**Diffusion and recombination noise in a long p⁺n diode**

The current noise of a forward-biased p⁺n diode can be traced to two kinds of random event in the neutral n layer: the scattering that makes holes diffuse, and the generation and recombination of holes. This tutorial attaches a noise source to each kind, carries every source to the terminals, and adds the results. For a long diode with current I and saturation current I₀ the outcome is

diffusion part: S_D = 2q(I₀ + 2I/3)
generation-recombination part: S_R = 2q(I₀ + I/3)
total: S = 2q(I + 2I₀)

**1. Premises and conventions**

The neutral n layer, called the base here, extends from x = 0 at the edge of the depletion layer to x = W at an ohmic contact. The junction area is A, and all quantities depend on x alone. The elementary charge q is positive, and current is counted positive when holes flow towards increasing x. S denotes a one-sided spectral density, defined for frequencies f > 0, so that the mean square fluctuation in a narrow band Δf is S Δf.

The premises are these.

(a) Injection is low: the hole density stays far below the electron density of the base. Holes then move by diffusion with a constant coefficient D, and their drift is neglected.

(b) Each hole recombines with probability 1/τ per unit time. Holes are generated at the rate p₀/τ per unit volume, where p₀ is their equilibrium density. The two rates balance at p = p₀.

(c) The p side is doped so heavily that electron injection into it is neglected. Generation and recombination in the depletion layer are neglected too.

(d) The junction voltage V is held constant, and the depletion layer stays in quasi-equilibrium. This fixes the hole density at its edge: p(0) = p₀ exp(qV/kT). The ohmic contact fixes p(W) = p₀.

(e) The frequency is low, 2πfτ ≪ 1. Storage of charge is then dropped from the equations for the fluctuations.

By (e) the total current is the same through every cross-section. By (c) no electron current crosses the plane x = 0. The terminal current is therefore q times the number of holes crossing x = 0 per unit time, and this is the quantity whose noise is needed.

**2. The steady state**

Let p̄(x) be the mean hole density. Diffusion and recombination balance when

D p̄″ = (p̄ − p₀)/τ.

With the diffusion length L = √(Dτ) this reads p̄″ = (p̄ − p₀)/L². It is convenient to define a shape function w(x) by

w″ = w/L², w(0) = 1, w(W) = 0. (1)

Let P = p₀[exp(qV/kT) − 1] be the excess density at the depletion edge. The solution that meets both boundary conditions is

p̄(x) = p₀ + P w(x). (2)

The mean current is the diffusion current at x = 0:

I = −qAD p̄′(0) = −qADP w′(0). (3)

Defining I₀ = −qADp₀ w′(0) gives the diode law I = I₀[exp(qV/kT) − 1].

In a long diode, W ≫ L, the contact is moved to infinity. The decaying solution of (1) is then w = exp(−x/L), with w′(0) = −1/L, so that

I = qADP/L and I₀ = qADp₀/L. (4)

**3. The strength of the noise sources**

Both sources follow from one counting rule. Consider events of one kind that occur independently at a rate λ, where λ may depend on the hole numbers at that moment. In a short time dt, for given hole numbers, the number of events has mean λdt and, to first order in dt, variance λdt. Subtract the mean. What remains has zero average whatever happened before, so remainders from different time intervals are uncorrelated. Over a time t in the steady state their variances add up to ⟨λ⟩t, where ⟨λ⟩ is the mean rate.

A white source of one-sided spectral density S, integrated over a time t, has variance St/2. Equating the two variances gives

S = 2⟨λ⟩. (5)

Events of different kinds do not coincide in the same dt to first order, so their sources are uncorrelated. If one kind of event counts as +1 and another as −1, the mean rates subtract in the average flow, but the spectral densities add.

*Diffusion.* Divide the base into cells of width a. Let a hole hop to the right-hand cell with probability ν per unit time, and to the left-hand cell with the same probability. A cell at x holds Aa p(x) holes on average. The mean net flow from the cell at x to the cell at x + a is

νAa[p̄(x) − p̄(x + a)] → −νa²A p̄′(x) for small a.

This is the diffusion flow −AD p̄′ if ν = D/a². Hops to the right and to the left across the boundary between the cells are two kinds of event with opposite sign. Rule (5) gives the spectral density of their net flow:

2νAa[p̄(x) + p̄(x + a)] → 4AD p̄(x)/a.

Sources at different cell boundaries are uncorrelated. In the continuum limit, a factor 1/a for the same boundary and zero for different boundaries becomes a delta function. The random hole flow φ(x,t) therefore has the cross-spectral density

S_φ(x,x′) = 4AD p̄(x) δ(x − x′). (6)

The hole density appears here, and its gradient does not: hops in both directions make noise even where their mean flows cancel.

*Generation and recombination.* In a slice of thickness dx, recombination removes holes at the mean rate A p̄ dx/τ, and generation adds them at the rate A p₀ dx/τ. Let γ(x,t) be the random part of generation minus recombination, per unit length. Rule (5), applied to both kinds of event, gives

S_γ(x,x′) = 2(A/τ)[p̄(x) + p₀] δ(x − x′). (7)

The sources φ and γ are uncorrelated, since they come from different kinds of event.

**4. From a source in the base to the terminals**

Let u(x,t) be the deviation of the hole density from p̄(x), and Φ(x,t) the deviation of the hole flow through the area A. The flow contains the diffusion caused by u and the random flow φ:

Φ = −AD u′ + φ. (8)

Conservation of holes, with the storage term dropped according to premise (e), reads

0 = −Φ′ − Au/τ + γ. (9)

The dropped term is A ∂u/∂t. At frequency f its magnitude is 2πfτ times that of Au/τ, which explains the form of the premise. Since the voltage is constant and the contact fixes the density, u(0) = u(W) = 0.

The wanted quantity is Φ(0). It can be found without solving for u. Multiply (9) by w(x) and integrate from 0 to W:

0 = −∫wΦ′dx − (A/τ)∫wu dx + ∫wγ dx. (10)

Integrate the first term by parts, using w(0) = 1 and w(W) = 0:

−∫wΦ′dx = Φ(0) + ∫w′Φ dx.

Insert (8) into the last integral:

∫w′Φ dx = −AD∫w′u′dx + ∫w′φ dx.

Integrate by parts once more. The boundary terms vanish because u is zero at both ends, and Dw″ = w/τ by (1):

−AD∫w′u′dx = AD∫w″u dx = (A/τ)∫wu dx.

This cancels the second term in (10). The unknown u has disappeared, and

Φ(0) = −∫w′φ dx − ∫wγ dx. (11)

In the long diode w = exp(−x/L), and (11) becomes

Φ(0) = (1/L)∫exp(−x/L) φ dx − ∫exp(−x/L) γ dx. (12)

Each term has a direct meaning. An extra hole generated at depth x diffuses back to the depletion edge with weight exp(−x/L), and there it reduces the forward flow. This is the minus sign in front of γ. A random hop to the right moves a hole from x to x + a. It changes the weight of that hole by −(a/L)exp(−x/L), so the return flow falls and the net forward flow rises. This is the plus sign in front of φ, and also the origin of the factor 1/L.

**5. The two parts of the noise in a long diode**

The current fluctuation is qΦ(0). Because the sources are uncorrelated from point to point and with each other, the squares of the weights enter, and the two parts add. The integrals in this section run from 0 to infinity.

*Diffusion part.* Combine (12), (6) and (2):

S_D = (4q²AD/L²) ∫exp(−2x/L)[p₀ + P exp(−x/L)] dx.

The two integrals needed are

∫exp(−2x/L)dx = L/2 and ∫exp(−3x/L)dx = L/3.

Hence

S_D = (4q²AD/L)(p₀/2 + P/3).

With the currents of (4) this is

S_D = 4q(I₀/2 + I/3) = 2q(I₀ + 2I/3). (13)

*Generation-recombination part.* Combine (12), (7) and (2). The bracket in (7) is p̄ + p₀ = 2p₀ + P exp(−x/L), so

S_R = (2q²A/τ) ∫exp(−2x/L)[2p₀ + P exp(−x/L)] dx = (2q²AL/τ)(p₀ + P/3).

From L² = Dτ it follows that L/τ = D/L, and (4) gives

S_R = 2q(I₀ + I/3). (14)

*Total.* Adding (13) and (14):

S = S_D + S_R = 2q(I + 2I₀). (15)

The thirds have combined to a whole. Neither part alone gives the full noise of the long diode.

**6. Reading the result**

*Zero bias.* At I = 0 the two parts are equal, 2qI₀ each, and the total is 4qI₀. The diode law gives the small-signal conductance g = dI/dV = qI₀/kT at V = 0. The total is therefore 4kTg, which is Nyquist's theorem for a conductance g in thermal equilibrium. This checks the sum of the two parts at zero bias.

*Forward bias.* The ratio of the two parts is

S_D/S_R = (3I₀ + 2I)/(3I₀ + I) = 1 + I/(3I₀ + I).

It rises from one at zero bias towards two when I ≫ I₀. In that limit the total tends to 2qI, of which diffusion supplies two thirds and generation-recombination one third.

*Link with the picture of two currents.* Write the diode current as the difference of a forward current I + I₀ and a backward current I₀. If each were an independent stream of holes obeying rule (5), the streams would contribute 2q(I + I₀) and 2qI₀. Their sum is again (15). The two-stream picture thus gives the same total, while the calculation with distributed sources also shows which processes in the base produce it.

*Where the noise arises.* For I ≫ I₀ the integrands of both parts are proportional to exp(−3x/L). The fraction of either part that originates between the depletion edge and depth x is 1 − exp(−3x/L). Half of it comes from depths below (L/3) ln 2.

**7. Any base width, and the short diode**

The split depends on the base width, but the form of the total does not. To show this, return to (11) with a general W. Using 1/τ = D/L², the two parts are

S_D = 4q²AD ∫w′²(p₀ + Pw) dx,
S_R = (2q²AD/L²) ∫w²(2p₀ + Pw) dx,

with integrals from 0 to W. Collect the terms with p₀ and those with P:

S = 4q²ADp₀ ∫(w′² + w²/L²)dx + 2q²ADP ∫(2ww′² + w³/L²)dx. (16)

Both integrands are total derivatives. By (1),

(ww′)′ = w′² + w²/L²,
(w²w′)′ = 2ww′² + w³/L².

Since w is 1 at x = 0 and 0 at x = W, each integral equals −w′(0). With the definitions of I and I₀ in section 2, (16) becomes

S = 4qI₀ + 2qI = 2q(I + 2I₀)

for every W. The saturation current is now the one that belongs to this width.

To find the split, solve (1) with ℓ = W/L:

w = sinh[(W − x)/L]/sinh ℓ, −w′(0) = coth(ℓ)/L.

Insert this into S_D and substitute y = (W − x)/L. The two integrals are

∫w′²dx = [ℓ/2 + sinh(2ℓ)/4]/(L sinh²ℓ),
∫2ww′²dx = 2(cosh³ℓ − 1)/(3L sinh³ℓ).

Dividing each by −w′(0) gives the diffusion shares of the two terms in the total:

S_D = 4qI₀·α + 2qI·β, (17)
α = 1/2 + ℓ/sinh(2ℓ),
β = 2(cosh³ℓ − 1)/(3 sinh²ℓ cosh ℓ).

The remaining shares, 1 − α and 1 − β, belong to generation-recombination.

For ℓ → ∞, α → 1/2 and β → 2/3, which restores (13). For ℓ → 0, sinh(2ℓ) → 2ℓ and cosh³ℓ − 1 → 3ℓ²/2, so α → 1 and β → 1. In the short diode, diffusion noise alone gives the total.

The relative base width ℓ = W/L, on which alone the shares depend, runs along the horizontal axis of the plot, and the curves show the diffusion shares α and β from (17). Both fall steadily from nearly 1 in a thin base to the marked long-diode values, 1/2 for α and 2/3 for β. Most of the change takes place where W is comparable with L.

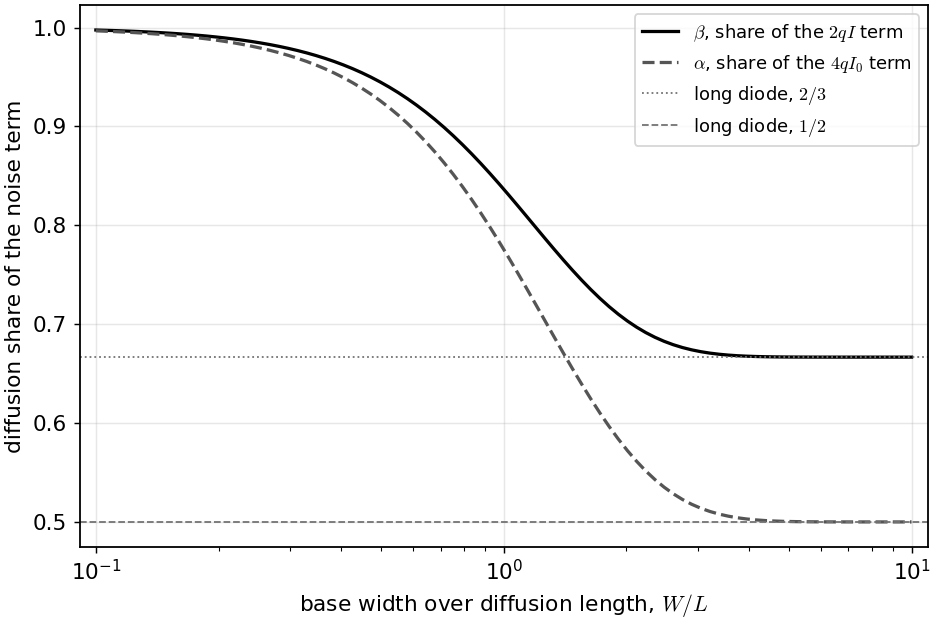

The short-diode limit can also be checked directly. Without recombination w = 1 − x/W, and

S_D = (4q²AD/W²) ∫[p₀ + P(1 − x/W)]dx = (4q²AD/W)(p₀ + P/2).

Here I = qADP/W and I₀ = qADp₀/W, so S_D = 4qI₀ + 2qI, as required.

**8. Numerical illustration: a long silicon p⁺n diode**

Take a model diode at 300 K with a junction voltage of 0.6 V. The band gap is the compiled value for silicon, 1.12 eV at this temperature (Wing 2021). The other parameters are assumed:

- effective densities of states: 3 × 10¹⁹ cm⁻³ (conduction band) and 2 × 10¹⁹ cm⁻³ (valence band)
- donor density N_D, fully ionised: 10¹⁶ cm⁻³
- hole diffusion coefficient D: 12 cm²/s
- hole lifetime τ: 3 × 10⁻⁶ s
- junction area A: 0.01 cm²
- base width W: 400 μm

*Hole density.* For non-degenerate carriers the equilibrium product of electron and hole densities is N_c N_v exp(−E_g/kT). Dividing by the electron density N_D gives p₀ = 9180 cm⁻³.

*Width.* The diffusion length is L = √(Dτ) = 60.0 μm, so W/L = 6.67. Formula (17) gives β = 0.6667, and the long-diode formulas apply.

*Currents.* From (4), I₀ = 2.94 × 10⁻¹⁴ A. The diode law then gives I = 0.353 mA.

*Injection.* The excess density at the depletion edge is P = 1.10 × 10¹⁴ cm⁻³, which is 0.0110 of the donor density. Premise (a) is met.

*Noise.* Equations (13) to (15) give

diffusion: S_D = 7.55 × 10⁻²³ A²/Hz
generation-recombination: S_R = 3.77 × 10⁻²³ A²/Hz
total: S = 1.13 × 10⁻²² A²/Hz

The term with 2I₀ contributes a fraction of 1.7 × 10⁻¹⁰ relative to the term with I. At this bias the total is 2qI to the digits shown.

*Band of observation.* Let the noise be observed from near zero frequency up to 1000 Hz. At the upper end 2πfτ = 0.0188, so premise (e) is met throughout the band. The root-mean-square current fluctuation in the band is √(S Δf) = 337 pA. The diffusion part alone would give 275 pA, and the generation-recombination part alone 194 pA. The squares of these two values add up to the square of the total.

*Origin in depth.* By the result of section 6, half of the noise arises within 13.9 μm of the depletion edge.

*A thinner base.* Now reduce the base width to an assumed 20 μm, keep the other material parameters, and adjust the voltage so that I is unchanged. Then W/L = 0.333, and (17) gives a diffusion share β = 0.974. The generation-recombination share of the 2qI term drops from one third to 0.0263, while the total noise remains 2qI to the digits shown. A measurement of the total at this current therefore does not reveal the split between the two processes.